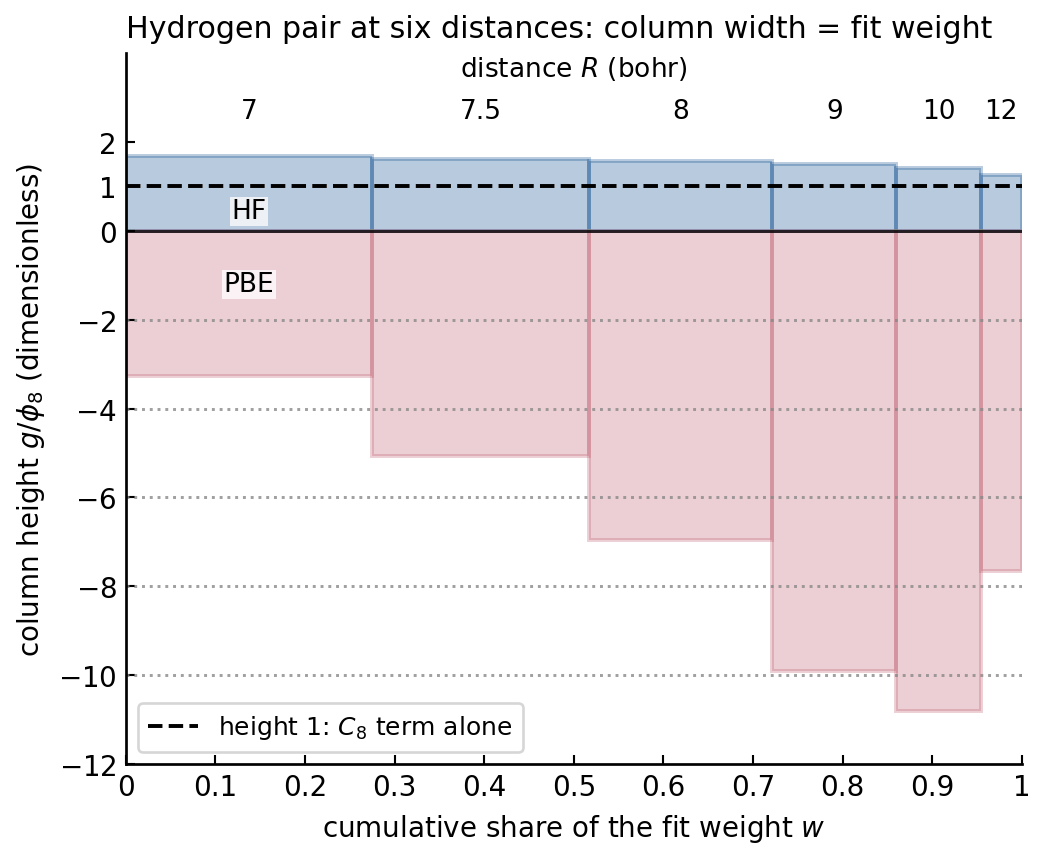

Hi Tomasz,

The number you need, the fitted $s_8$ for PBE, isn't plotted, but you can get it from the red columns.

The system is two hydrogen atoms with parallel spins. For each distance, $g$ is the method's interaction energy minus the full-CI reference, with the damped $C_6$ term $\phi_6$ also subtracted. The fit matches $g$ with $s_8\phi_8$, where $\phi_8$ is the damped $C_8$ term. At fixed damping, least squares makes $s_8$ the weighted mean of the column heights. The widths are the weights and add up to 1, so $s_8$ is simply the signed area.

A quick way to find it is to level the red columns at the dotted line at $-6$:

- The two left columns stop short of the line. Gap times width, added up, gives about 0.95.
- The four right columns go past it. The one at 9 bohr adds about $3.9\times0.14\approx0.55$; all four together give about 1.25.

The excess is 0.3, so the mean lies 0.3 below the line: $s_8\approx-6.3$. Keep only "about $-6$", because the PBE energies come from a small basis.

Now level the blue columns the same way. Their tops vary so little that your eye can do it. Compare your result with the dashed line, which is where a pure $C_8$ term would put every top.

Both colours use the same, correct $C_8$, yet neither mean lands on that line. For HF, most of the excess is the missing $C_{10}$ term. The drop from blue to red comes entirely from the difference between the PBE and HF energies.

So my advice is: don't use $s_8C_8$ as an improved $C_8$. For PBE it would even be negative, which is impossible for two ground-state atoms. Don't use the PBE fit as a correction either: one constant height can't stand in for such uneven red columns.

Best,
Leilani